Dear colleague,

The law for the undercut of your germanium layer between silicon layers in dilute hydrogen peroxide,

L + kL²/(2D) = kVC₀t,   (1)

rests on the assumption that the peroxide profile in the emptied channel is steady at every instant, although the front moves. Here L is the length etched in time t, k the rate constant of the surface reaction (a velocity), D the diffusion coefficient of the peroxide, C₀ its molar concentration in the bath, and V the volume of solid removed per mole of peroxide. I will drop this assumption, derive the first correction and put a bound on the whole of it.

These are the premises I keep. The coordinate x runs from the mouth of the channel, x = 0, to a flat front at x = L(t), with L(0) = 0. The silicon walls are taken as parallel and inert, and the concentration C(x,t) as uniform across the gap, so the thickness of the layer drops out. The bath holds C(0,t) = C₀. Peroxide is consumed at the front and nowhere else, at kCₛ moles per unit area and time, where Cₛ = C(L,t). The coefficients k, D and V are constants. The products dissolve at once and do not affect the rate, and the reaction leaves the total volume of solid and liquid unchanged, so the liquid is at rest. Then

∂C/∂t = D ∂²C/∂x²,   (2)

dL/dt = VkCₛ,   (3)

−D ∂C/∂x = kCₛ + Cₛ dL/dt   at x = L.   (4)

Equation (4) is the mole balance at the moving front. The arriving flux feeds the reaction, and it also brings the newly opened volume up to the concentration Cₛ.

To see where the assumption enters, introduce the scaled quantities

ξ = kx/D,   ℓ = kL/D,   τ = k²VC₀t/D,   c = C/C₀,   u = Cₛ/C₀.

Equations (2) to (4) become

ε ∂c/∂τ = ∂²c/∂ξ²,   (5)

dℓ/dτ = u,   (6)

−∂c/∂ξ = u + εu²   at ξ = ℓ,   (7)

with c = 1 at ξ = 0. A single parameter is left,

ε = VC₀,

the volume of solid that a unit volume of bath can dissolve. The steady-profile assumption consists in setting ε = 0 in (5) and (7). It thus enters twice: it omits the peroxide that accumulates along the channel, and the peroxide that fills the new volume at the front.

With ε = 0, equation (5) makes the profile a straight line and (7) fixes its slope:

c = 1 − ξ/(1 + ℓ),   u = 1/(1 + ℓ).   (8)

Equation (6) then integrates to τ = ℓ + ℓ²/2, which is (1). The linear and parabolic terms are equal at ℓ = 2, so the crossover length is 2D/k. I write t₀ for the time that (1) assigns to a given length.

Now keep ε, and consider the first moment of the profile,

M = ∫ ξc dξ,   taken from ξ = 0 to ξ = ℓ.

Its time derivative has a part ℓu dℓ/dτ = ℓu² from the moving upper limit, and a part from ∂c/∂τ. Insert (5) in the second part and integrate by parts:

ε dM/dτ = εℓu² + ℓ (∂c/∂ξ at the front) − u + 1.

By (7) the gradient term equals −ℓu − εℓu². The terms in u² cancel and leave

ε dM/dτ = 1 − (1 + ℓ)u.

Since u = dℓ/dτ, and ℓ and M both vanish at τ = 0, this integrates to

τ = ℓ + ℓ²/2 + εM.   (9)

No expansion was made, so (9) holds for any ε. In laboratory units it says that the front reaches a given length later than (1) predicts, by

Δt = t − t₀ = DM/k².   (10)

A bound follows without solving for the profile. A concentration cannot be negative, so M ≥ 0. By the maximum principle for the diffusion equation, c takes its largest value at the mouth or at the front, and the front is excluded because (7) makes c fall toward it. Hence c ≤ 1 and M ≤ ℓ²/2, which gives

0 ≤ Δt ≤ L²/(2D),   Δt/t₀ ≤ εℓ/(2 + ℓ) < ε.   (11)

At any length, then, the true etching time exceeds t₀ by less than the fraction VC₀.

For the first correction, expand the profile in powers of ε at fixed ℓ. Because M already carries a factor ε in (9), the straight line (8) is enough to evaluate it:

M₀ = ℓ²/2 − ℓ³/[3(1 + ℓ)] = ℓ²(3 + ℓ)/[6(1 + ℓ)].

To first order in ε the etch law is therefore

L + [kL²/(2D)] [1 + ε(3 + ℓ)/(3(1 + ℓ))] = kVC₀t.   (12)

The linear term, and with it the initial etch rate kVC₀, is unchanged. The delay and its relative size are

Δt = [L²/(6D)] (3 + ℓ)/(1 + ℓ),   (13)

Δt/t₀ = (ε/3) [1 − 2/((1 + ℓ)(2 + ℓ))].   (14)

At this order the delay does not depend on the bath concentration. It goes from L²/(2D) in a short channel, which is filled almost at C₀, to L²/(6D) in a long one, where the profile falls almost to zero. The relative delay starts as εℓ/2 and rises monotonically toward ε/3.

The long-channel limit can be checked independently. For k → ∞ the front concentration vanishes, and (3) and (4) combine to dL/dt = −VD ∂C/∂x. Equation (2) then has the similarity solution

C = C₀ [1 − erf(x/(2√(Dt)))/erf λ],   L = 2λ√(Dt),

where the front condition fixes the constant λ through

ε = √π λ exp(λ²) erf λ = 2λ² (1 + 2λ²/3 + 4λ⁴/15 + …).   (15)

In this limit t₀ = L²/(2Dε), so t/t₀ = ε/(2λ²). Inverting the series gives

t/t₀ = 1 + ε/3 − 2ε²/45 + …,   (16)

whose first-order term agrees with (14).

For the size of the effect, take a bath with C₀ = 1000 mol/m³ and a model of your system with four assumed parameters: a molar volume of the solid of 14 cm³/mol, a consumption of 2 moles of peroxide per mole of solid, D = 1000 µm²/s and k = 1 µm/s. The figures that follow belong to this model and are not measured properties of germanium. They give V = 7.0 cm³/mol, ε = 0.0070, an initial etch rate of 7.0 nm/s and a crossover length of 2.0 mm. From (1), (13) and (14):

At L = 1 µm: t₀ = 143 s, Δt = 5.00 × 10⁻⁴ s, Δt/t₀ = 3.50 × 10⁻⁶.

At L = 100 µm: t₀ = 15000 s, Δt = 4.70 s, Δt/t₀ = 3.13 × 10⁻⁴.

At the crossover: t₀ = 5.71 × 10⁵ s, Δt = 1110 s, Δt/t₀ = 0.00194.

In the long-channel limit the first-order relative delay is ε/3 = 0.2333 percent, against 0.2331 percent from solving (15) numerically.

The first-order delay (14) and the bound (11) can be compared at every length by plotting both against ℓ, here for the model's ε = 0.0070. Both start as εℓ/2 in a short channel, which is filled almost at C₀. They separate as the peroxide in the channel is depleted, and beyond the crossover at ℓ = 2 the first-order delay levels off at ε/3, while the bound approaches ε.

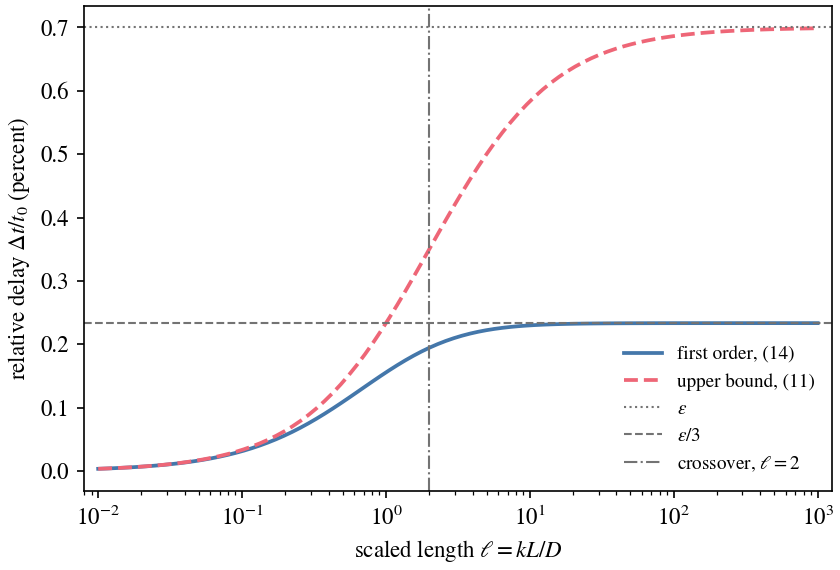

If you measure length at a fixed time, the front falls short of (1) by the delay times the front speed, Δt·kVC₀/(1 + ℓ), to first order. For the undercut of 100 µm this is 29.9 nm. If you instead know k and extract a diffusion coefficient D′ from (1), comparison with (12) gives

D/D′ = 1 + ε(3 + ℓ)/(3(1 + ℓ)),

so at that length D exceeds your D′ by 0.66 percent.

Finally, (11) gives you a criterion that needs neither k nor D. Under the premises above, the etching time exceeds t₀ by less than 1 percent at every length provided that VC₀ is at most 1 percent. With the model's V this means a bath of up to about 1400 mol/m³, a condition that the bath taken here meets.

Best regards